Student: A current runs through a molten memory cell and pushes Sb one way and Te the other. As long as the field is on, the push is on. So why would the composition ever stop changing?

Lecturer: Because a composition gradient pushes back, and the walls are closed. Let's build that up in steps. The model first. The melt fills 0 ≤ x ≤ L, and everything depends on x and time alone. The temperature T and the field E are uniform, with E counted positive along +x. Sb and Te trade places one for one at constant total density.

Student: Ge₂Sb₂Te₅ has three elements.

Lecturer: We take Ge to stay uniformly spread, and follow c = Sb/(Sb + Te), the fraction of Sb among the atoms that trade places. Atoms of species i feel a force Zᵢ e E, where e is the positive elementary charge and Zᵢ is an effective charge number that includes the drag of the electrons. Write Z = Z(Sb) − Z(Te) and take it as constant. The mixing of Sb and Te is ideal.

PROBLEM 1. The flux law

Lecturer: Find the Sb flux j, divided by the density of Sb and Te atoms together, when it is proportional to the net force on an exchange and reduces to Fick's law, j = −D ∂c/∂x, at zero field.

Solution

Student: I'd write the drift as D Z e E c/kT. More Sb, more drift.

Lecturer: Then pure Sb would have the largest drift. With what would it trade places?

Student: With nothing. All right, the drift must vanish at c = 1 too. But that doesn't give me the shape in between.

Lecturer: The forces do. Move one Sb atom forward by dx and one Te atom back by dx. The field does the work

Z(Sb) e E dx − Z(Te) e E dx = Z e E dx.

For ideal mixing, replacing a Te atom by an Sb atom changes the free energy by

μ = constant + kT ln[c/(1 − c)].

The exchange therefore costs (∂μ/∂x) dx, and the net force is

f = Z e E − ∂μ/∂x = Z e E − kT (∂c/∂x)/[c(1 − c)].

Put j = K f. At E = 0 this reads j = −K kT (∂c/∂x)/[c(1 − c)], and Fick's law demands K = D c(1 − c)/kT. Hence

j = −D ∂c/∂x + (D Z e E/kT) c(1 − c).

Student: So the factor 1 − c comes from the entropy of mixing, by way of K.

Lecturer: Yes. Abbreviate g = Z e E/kT, an inverse length, and the law is j = D[−∂c/∂x + g c(1 − c)].

PROBLEM 2. The steady profile

Lecturer: No Sb or Te crosses the walls at x = 0 and x = L. Find the form of every steady profile that contains both species.

Solution

Student: Steady means that c doesn't change in time. It doesn't mean that nothing flows. A river can be steady.

Lecturer: Use conservation, ∂c/∂t = −∂j/∂x. In the steady state the left side is zero, so j has the same value at every x. What is that value at the wall?

Student: Zero. So it's zero everywhere. The river has no outlet.

Lecturer: Then dc/dx = g c(1 − c). D has dropped out, provided it isn't zero. Divide by c(1 − c).

Student: What if c is zero somewhere?

Lecturer: The constant c = 0 solves this equation, and solutions through a given point are unique. A profile that touches 0 is therefore 0 throughout, and the same argument holds for 1. Both cases lack one species. For all others

d/dx ln[c/(1 − c)] = (dc/dx)/[c(1 − c)] = g,

ln[c/(1 − c)] = Z e E x/kT + ln B,

with a constant B > 0. The logarithm of the ratio Sb/Te is a straight line in x. Solved for c,

c(x) = B exp(gx)/[1 + B exp(gx)].

PROBLEM 3. The constant

Lecturer: Before the field came on, the mean of c over the cell was m, with 0 < m < 1. Find B for E ≠ 0 and Z ≠ 0.

Solution

Student: That's quick. Sb piles up at one end and is missing at the other, so the middle keeps its composition. Set c(L/2) = m and read off B.

Lecturer: That assumes a symmetry you haven't shown. What the closed walls conserve is the integral of c. Since

d/dx ln[1 + B exp(gx)] = g B exp(gx)/[1 + B exp(gx)] = g c,

the mean of c over the cell is, with s = gL,

(1/s) ln{[1 + B exp(s)]/(1 + B)} = m.

Take the exponential: 1 + B exp(s) = exp(ms)(1 + B). Collect B:

B = [exp(ms) − 1]/[exp(s) − exp(ms)].

For s > 0 the numerator and the denominator are both positive. For s < 0 they are both negative. So B > 0 in either case.

Student: And my midpoint?

Lecturer: Put x = L/2 into the profile. There the ratio Sb/Te is

B exp(s/2) = sinh(ms/2)/sinh[(1 − m)s/2].

For m = 1/2 this is 1, and your shortcut works. Now take m < 1/2. The function sinh(u)/u increases with u for u > 0, and the ratio above is even in s, so we may take s > 0. The larger argument sits in the denominator, which makes the ratio smaller than m/(1 − m). Hence c(L/2) < m.

Student: So forcing c(L/2) = m raises B, and with it c at every x. I'd have created Sb out of nothing.

Lecturer: We'll put a number on that at the end.

PROBLEM 4. The two ends, and two limits

Lecturer: Find c(0), c(L) and their difference. Then take the limits of small and of large s.

Solution

Lecturer: From the formula for B,

1 + B = [exp(s) − 1]/[exp(s) − exp(ms)],

so c(0) = B/(1 + B) gives

c(0) = [exp(ms) − 1]/[exp(s) − 1].

At the other end, 1 + B exp(s) = exp(ms)(1 + B), and therefore

c(L) = exp(s − ms) c(0) = [1 − exp(−ms)]/[1 − exp(−s)].

Subtracting,

c(L) − c(0) = [exp(ms) − 1][exp((1 − m)s) − 1]/[exp(s) − 1]
= 2 sinh(ms/2) sinh[(1 − m)s/2]/sinh(s/2).

Student: Suppose I reverse the field. Do I have to start over?

Lecturer: Replace s by −s in c(0): you get [1 − exp(−ms)]/[1 − exp(−s)], which is the old c(L). The two ends swap compositions.

Student: And for a weak field I'd expect a difference proportional to E.

Lecturer: Replace each sinh(u) by u, its leading term:

c(L) − c(0) → m(1 − m)s as s → 0.

For s → +∞ the difference tends to 1, so the species separate. To find the boundary, look for the place where c = 1/2, that is where gx + ln B = 0. In this limit ln B approaches −(1 − m)s, so the boundary approaches x = (1 − m)L. Sb fills the length mL behind it, as conservation requires.

Student: How sharp is that boundary?

Lecturer: Go from c = 1/10 to c = 9/10. The logarithm of c/(1 − c) rises from −ln 9 to ln 9 with slope g, so this takes the length

w = 2 ln 9/|g|.

If w exceeds L, the cell cannot hold the whole transition.

PROBLEM 5. Getting there

Student: You've shown me a profile that stays put once it exists. You haven't shown that the melt ever arrives there.

Lecturer: Fair. Take D constant. Show that the composition approaches the profile of Problem 3, and find the decay time of the slowest mode.

Solution

Student: The equation has c² in it. I can't superpose modes.

Lecturer: Not in c. Let M(x,t) be the integral of c from 0 to x. Since j vanishes at x = 0, conservation gives ∂M/∂t = −j. With c = ∂M/∂x,

∂M/∂t = D[∂²M/∂x² − g ∂M/∂x + g(∂M/∂x)²].

Now set φ = exp(gM). Then

∂φ/∂x = gφ ∂M/∂x,
∂²φ/∂x² = gφ[∂²M/∂x² + g(∂M/∂x)²].

Multiply the equation for M by gφ, and the square is absorbed:

∂φ/∂t = D[∂²φ/∂x² − g ∂φ/∂x].

Student: That's linear. And the walls?

Lecturer: M(0,t) = 0 and M(L,t) = mL, so φ is held at 1 on the left and at exp(ms) on the right. The steady solution with these end values is

φₛ = 1 + [exp(ms) − 1][exp(gx) − 1]/[exp(s) − 1],

and c = (∂φₛ/∂x)/(gφₛ) is the profile of Problem 3. The difference φ − φₛ is zero at both walls, so it is a sum of the modes

exp(gx/2) sin(nπx/L) exp(−λₙt), n = 1, 2, 3, …

Inserting one of them into the linear equation gives

λₙ = D(n²π²/L² + g²/4).

Every λₙ is positive, so all modes die out and φ tends to φₛ. The slowest one has n = 1 and the decay time

τ = 1/λ₁ = L²/[D(π² + s²/4)].

Student: That can't be right. A stronger field has to build a larger difference between the ends. It should take longer.

Lecturer: The final difference is larger, but the drift that builds it is faster as well. In the formula s² stands in the denominator, so at fixed D and L a stronger field shortens τ.

PROBLEM 6. Sb against Te in molten Ge₂Sb₂Te₅

Lecturer: The melt is at 900 K and is 30 nm thick. For the model we need three more parameters: an assumed voltage of 0.3 V across the melt, an assumed effective charge difference Z = 0.5, and an assumed diffusion coefficient D = 10⁻⁹ m²/s. The anode is at x = 0 and the cathode at x = L, so E points along +x. Find the steady compositions at both ends. Then decide whether a melt held for 200 ns has time to approach them.

Solution

Student: The formula unit has two Sb and five Te, so m = 2/7. The field is the voltage divided by the thickness, 0.0100 V/nm.

Lecturer: And s = Z e E L/kT = 1.93. Now use Problem 4.

At the anode: c(0) = 0.125
At the cathode: c(L) = 0.496
Difference: 0.372

Student: The weak-field formula would have been less work.

Lecturer: It gives m(1 − m)s = 0.395, which overstates the difference here.

Student: Those are fractions of Sb plus Te. What about fractions of all atoms?

Lecturer: Ge holds 2/9 of the atoms everywhere, by our premise. The other 7/9 are shared between Sb and Te, so multiply c and 1 − c by 7/9:

Anode end: Sb 0.0970, Te 0.681
Cathode end: Sb 0.386, Te 0.392

The ratio Sb/Te is larger at the cathode than at the anode by the factor exp(s) = 6.92.

Student: Do we get separate layers of Sb and Te?

Lecturer: Compare the transition length with the cell: w = 2 ln 9/g = 68.2 nm. That is more than the thickness, so the composition varies across the whole melt without a complete transition.

The plot below shows the steady profile at our 0.3 V and at two higher voltages, with T = 900 K, L = 30 nm, Z = 0.5 and m = 2/7 held fixed. At our voltage c rises gently from wall to wall. Only at the highest voltage does the whole transition fit into the cell, and it lies around x = (1 − m)L, with nearly pure Te on the anode side and nearly pure Sb on the cathode side, Ge left aside.

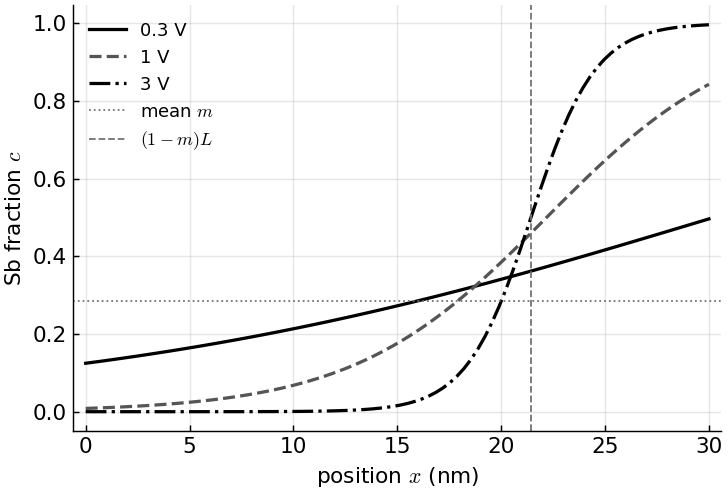

Student: And my shortcut from Problem 3?

Lecturer: The middle of the cell has c = 0.273, below the mean of 0.286. Had you set the middle to 2/7, the mean of your profile would have come out as 0.298. The difference is Sb that was never in the cell.

Student: Now the time.

Lecturer: Problem 5 gives τ = 83.3 ns, which is shorter than the time for which the melt is held. After 200 ns the slowest mode of φ has shrunk to the fraction exp(−t/τ) = 0.0906 of its initial amplitude, and the higher modes have shrunk further.

Student: So these are the compositions of a real Ge₂Sb₂Te₅ cell?

Lecturer: They are the model's. Change Z or the voltage and you change s, and the ends follow from Problem 4.

Student: Then a thinner cell would at least segregate less. There's less room.

Lecturer: Look at s again. E L is the voltage U across the melt, so s = Z e U/kT. The thickness has cancelled. At the same voltage, temperature, Z and m, a cell of half the thickness reaches the same two end compositions.

Student: So the thickness does nothing?

Lecturer: It sets the time. With s fixed, τ is proportional to L²/D, so at the same D the half-thickness cell gets there in a quarter of the time. The steady profile itself is

ln[c/(1 − c)] = Z e E x/kT + ln{[exp(ms) − 1]/[exp(s) − exp(ms)]}.

The field sets the slope, and the conserved amount of Sb sets the constant.